SOLUTION KEY: HOW IONIC STRENGTH SHIFTS THE ACTIVATION ENERGY AND ENTROPY OF AN ION REACTION

QUESTION

The reaction Co(NH3)5Br²⁺ + OH⁻ is followed between 288 K and 308 K. The rate law of the model is

rate = k [Co(NH3)5Br²⁺][OH⁻].

An inert salt sets the ionic strength I. In the reference case T = 298 K and I = 2.5 mol/m³ (the same number in mmol/L). The solvent is a model dielectric with an assumed relative permittivity ε = 80 at 298 K and an assumed logarithmic temperature coefficient L = d ln ε/d ln T = −1.4, constant over the temperature range.

(a) Derive the shifts of activation energy and activation entropy caused by the ionic strength.
(b) Evaluate them for the reference case.
(c)–(h) Predict the sign and size of the response when one item is changed:
(c) I is raised to 10 mol/m³;
(d) OH⁻ is replaced by a hypothetical partner of charge +1;
(e) ε is lowered to an assumed 60, with L kept;
(f) the temperature is moved from 288 K to 308 K;
(g) L is changed to an assumed −0.8, with ε at 298 K kept;
(h) the composition, instead of the molar ionic strength, is held fixed during the temperature series.

PREMISES AND CONVENTIONS

1. The transition state has charge zA + zB and is in quasi-equilibrium with the reactants. The transmission coefficient is 1.
2. Activity coefficients γ refer to molar concentrations and follow the Debye–Hückel limiting law.
3. Pressure is constant. In parts (a) to (g) the molar I is the same at every temperature, so each solution is made up for its own temperature.
4. k0 is the rate constant at I → 0 in the same solvent, at the same temperature and for the same reactants. The symbol δ means "value at I minus value at I → 0". Changes of k0 itself, for instance on a change of solvent or partner, are therefore not part of δ.
5. Ea = RT² d ln k/dT. The activation quantities are defined by k = (kB T/(h c°)) exp(−ΔG‡/RT), with c° = 1 mol/L, ΔS‡ = −dΔG‡/dT and ΔH‡ = ΔG‡ + TΔS‡.

(a) DERIVATION (6 points)

Step 1: activity coefficients. Define the Bjerrum length ℓ and the inverse Debye length κ:

ℓ = e²/(4π ε0 ε kB T),
κ = √(2 NA e² I/(ε0 ε kB T)), with I in mol/m³.

The limiting law reads

ln γi = −zi² X, with X = ℓκ/2 = A′√I.

Since ℓ ∝ (εT)⁻¹ and κ ∝ (εT)^(−1/2) √I, the coefficient obeys A′ ∝ (εT)^(−3/2).

Step 2: rate constant. Quasi-equilibrium gives k = k0 γA γB/γ‡, hence

ln(k/k0) = −X [zA² + zB² − (zA + zB)²] = 2 zA zB X.

Step 3: temperature dependence of X. At fixed molar I,

d ln X/d ln T = −(3/2)(1 + L).

The 1 comes from the explicit T and the L from the permittivity.

Step 4: activation energy.

δEa = RT² d(2 zA zB X)/dT = −3 zA zB X RT (1 + L).

Step 5: activation entropy. From the definition of ΔG‡, δΔG‡ = −2 zA zB X RT. Therefore

δΔS‡ = 2 zA zB R d(TX)/dT
= 2 zA zB R X [1 − (3/2)(1 + L)]
= −R zA zB X (1 + 3L).

Step 6: consistency. The definitions give Ea = ΔH‡ + RT, so δEa = δΔH‡ at a given T. Then

−δΔH‡/(RT) + δΔS‡/R = zA zB X [3(1 + L) − (1 + 3L)] = 2 zA zB X,

which is ln(k/k0), as required.

(b) REFERENCE CASE (3 points)

Reasoning. The ion atmosphere stabilises each species in proportion to its squared charge. The reactants together have 2² + 1² = 5, the transition state has 1² = 1. The reactants are stabilised more, so k < k0.

Because 1 + L is negative, the product εT falls on heating. The electrostatic coupling X therefore grows with temperature, and so does the retardation. The curve of ln k against T becomes less steep, which means δEa < 0. A lower activation enthalpy by itself would raise k. Since k nevertheless falls, the activation entropy must fall by more than enough to compensate.

Calculation. With zA zB = −2:

X = 0.0571
ln(k/k0) = −4X = −0.228, so k/k0 = 0.796
δEa = 6X RT(1 + L) = −339 J/mol
δΔS‡ = 2R X(1 + 3L) = −3.04 J/(mol K)

The enthalpy term contributes 0.137 to ln(k/k0) and the entropy term −0.365. Their sum is the value of ln(k/k0) above.

(c) IONIC STRENGTH RAISED TO 10 mol/m³ (3 points)

Reasoning. A denser ion atmosphere has a shorter Debye length and strengthens the stabilisation of the reactants relative to the transition state. All three shifts keep their signs and grow in magnitude. The ionic strength enters through √I, so a fourfold I doubles each shift.

Calculation.

X = 0.114
ln(k/k0) = −0.457
δEa = −679 J/mol
δΔS‡ = −6.07 J/(mol K)

Relative to the reference case the activation energy changes by a further −339 J/mol. The rate constant is multiplied by exp[−4(X_new − X_ref)] = 0.796.

(d) PARTNER OF CHARGE +1 INSTEAD OF −1 (3 points)

Reasoning. The sum of squared reactant charges is still 5, but the transition state now has charge 3 and squared charge 9. It is stabilised more than the reactants, so the salt accelerates the reaction. Heating still strengthens the coupling, and now this strengthens an acceleration. The slope of ln k rises and δEa becomes positive. The salt raises k in spite of the higher activation enthalpy, so δΔS‡ is positive as well.

Calculation. The product zA zB goes from −2 to +2 while X stays the same. Every shift is the mirror image of the reference value:

ln(k/k0) = 0.228, so k/k0 = 1.26
δEa = 339 J/mol
δΔS‡ = 3.04 J/(mol K)

A neutral partner, with zA zB = 0, would give zero for all three shifts within the same premises.

(e) PERMITTIVITY LOWERED TO 60, L UNCHANGED (3 points)

Reasoning. A lower ε strengthens the Coulomb interaction between ions. It increases ℓ and also contracts the ion atmosphere, since κ increases. Both effects increase X. The factors (1 + L) and (1 + 3L) are unchanged, so the signs remain and all three shifts grow in the same proportion.

Calculation. The proportion is (80/60)^(3/2) = 1.54. Hence

X = 0.0879
ln(k/k0) = −0.351
δEa = −523 J/mol
δΔS‡ = −4.68 J/(mol K)

These are shifts relative to k0 in the new solvent, as set by convention 4.

(f) TEMPERATURE MOVED FROM 288 K TO 308 K (5 points)

Reasoning. For L < −1 heating lowers εT and raises X. The entropy shift is proportional to X and becomes more negative. The energy shift is proportional to XT, so it becomes more negative by a larger factor. An activation energy measured in the presence of salt therefore carries a temperature-dependent correction even if Ea0 is constant.

Calculation. With constant L,

δΔS‡ ∝ X ∝ T^(−3(1 + L)/2), exponent 0.60;
δEa ∝ XT ∝ T^(−(1 + 3L)/2), exponent 1.6.

At 288 K:
X = 0.0559; δEa = −321 J/mol; δΔS‡ = −2.98 J/(mol K).

At 308 K:
X = 0.0582; δEa = −358 J/mol; δΔS‡ = −3.10 J/(mol K).

The magnitude of δEa is multiplied by 1.11, that of δΔS‡ by 1.04.

Check with two rate constants. An Arrhenius evaluation from the two end temperatures T1 and T2 gives

E(two-point) = R ln[k(T2)/k(T1)]/(1/T1 − 1/T2).

Subtracting the same expression for k0 leaves

δE(two-point) = 2 zA zB R [X(T2) − X(T1)]/(1/T1 − 1/T2) = −339 J/mol.

Since d ln k/d(1/T) = −Ea/R, this is the average of δEa over 1/T. It must lie between the two end values, and it does.

(g) TEMPERATURE COEFFICIENT CHANGED TO L = −0.8 (4 points)

Reasoning. At 298 K the permittivity is unchanged, so X and k/k0 are unchanged. What changes is the response to heating. Now 1 + L is positive: εT rises with T, the coupling weakens, and the retardation fades on heating. The slope of ln k increases, so δEa changes sign and becomes positive. The same total ln(k/k0) is now divided differently between enthalpy and entropy. The factor 1 + 3L is still negative but smaller in magnitude, so the entropy shift stays negative and shrinks.

Calculation.

ln(k/k0) = −0.228, as in the reference case
δEa = 6X RT(1 + L) = 170 J/mol
δΔS‡ = 2R X(1 + 3L) = −1.33 J/(mol K)

The sign changes occur at L = −1 for the energy and at L = −1/3 for the entropy. For reactants of opposite charge this gives three ranges:

L < −1: δEa < 0 and δΔS‡ < 0
−1 < L < −1/3: δEa > 0 and δΔS‡ < 0
L > −1/3: δEa > 0 and δΔS‡ > 0

For reactants of like charge all these signs are reversed. Thus the sign of zA zB fixes the direction of the salt effect on k, but the sign of δEa requires L as well.

δEa and TδΔS‡ are plotted against L for zA zB = −2, with T = 298 K, I = 2.5 mol/m³ and ε = 80 held fixed. The two lines cross zero at L = −1 and L = −1/3, which separates the three ranges for reactants of opposite charge. Their vertical distance, δΔG‡ = 566 J/mol, is the same at every L, so k/k0 does not change.

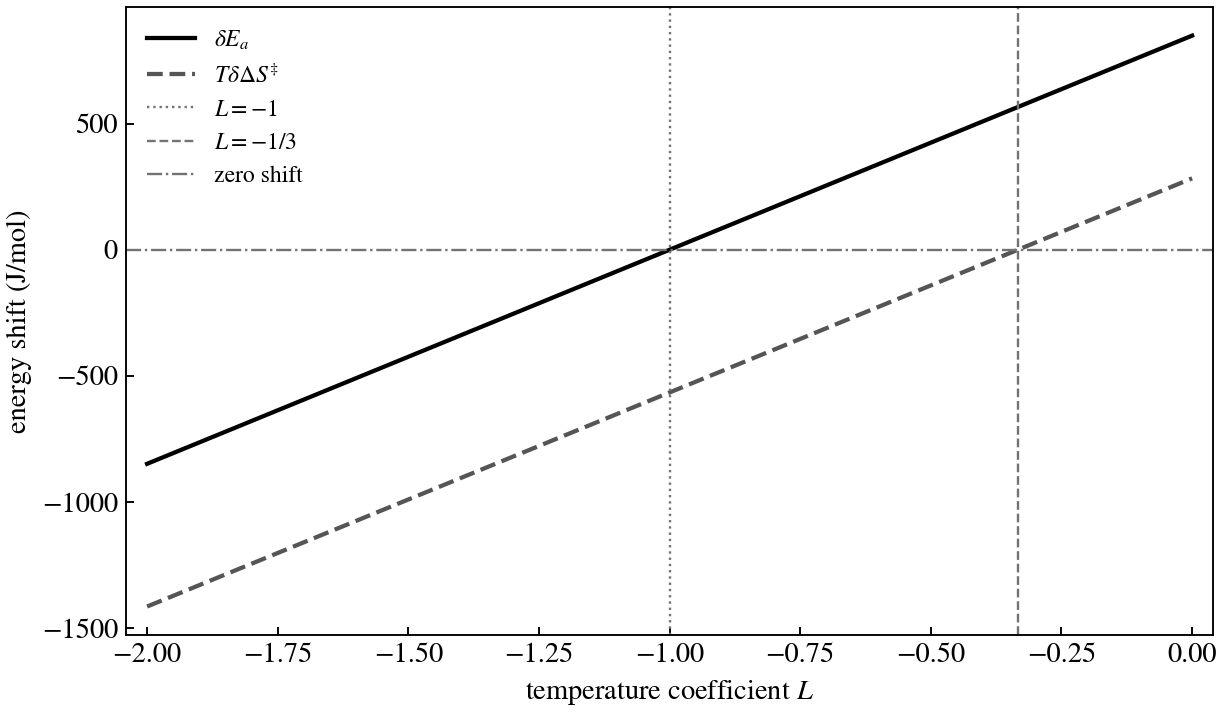

(h) FIXED COMPOSITION INSTEAD OF FIXED MOLAR I (4 points)

One solution is made up at 298 K with I = 2.5 mol/m³ and is then used at all temperatures. Its expansion coefficient α = −d ln ρ/dT, where ρ is the density, is assumed to be 0.0003 K⁻¹. The rate constant is still expressed in molar concentrations.

Reasoning. On heating, the solution expands and the molar ionic strength falls. This weakens the retardation on heating and opposes the growth of A′. The apparent δEa should stay negative if the expansion is weak enough, but its magnitude should be smaller than at fixed molar I.

Calculation. Now I ∝ ρ, so d ln √I/dT = −α/2. This term is added to the derivative of ln A′:

d ln X/d ln T = −(3/2)(1 + L) − αT/2.

Repeating steps 4 and 5 gives the apparent shifts

δEa = −3 zA zB X RT (1 + L + αT/3),
δΔS‡ = −R zA zB X (1 + 3L + αT).

At 298 K they are

δEa = −314 J/mol
δΔS‡ = −2.95 J/(mol K)

The energy shift is 0.925 times the reference value, and the entropy shift is 0.972 times its reference value. The relative changes are αT/[3(1 + L)] for the energy and αT/(1 + 3L) for the entropy. The change is larger in magnitude for the energy, because 3|1 + L| = 1.2 is smaller than |1 + 3L| = 3.2. The energy shift would vanish at α = −3(1 + L)/T = 0.00403 K⁻¹. The assumed α lies below this value, so the sign is preserved. At 298 K itself, X and k/k0 are the same as in the reference case.

SUMMARY OF RESULTS

Order of entries: ln(k/k0) | δEa in J/mol | δΔS‡ in J/(mol K)

(b) reference: −0.228 | −339 | −3.04
(c) higher I: −0.457 | −679 | −6.07
(d) partner +1: 0.228 | 339 | 3.04
(e) lower ε: −0.351 | −523 | −4.68
(f) 288 K: −0.224 | −321 | −2.98
(f) 308 K: −0.233 | −358 | −3.10
(g) changed L: −0.228 | 170 | −1.33
(h) fixed composition: −0.228 | −314 | −2.95

The numbers belong to the model solvent with the assumed ε, L and α. The formulas hold under premises 1 to 5, with the fixed-I condition replaced in part (h) by fixed composition.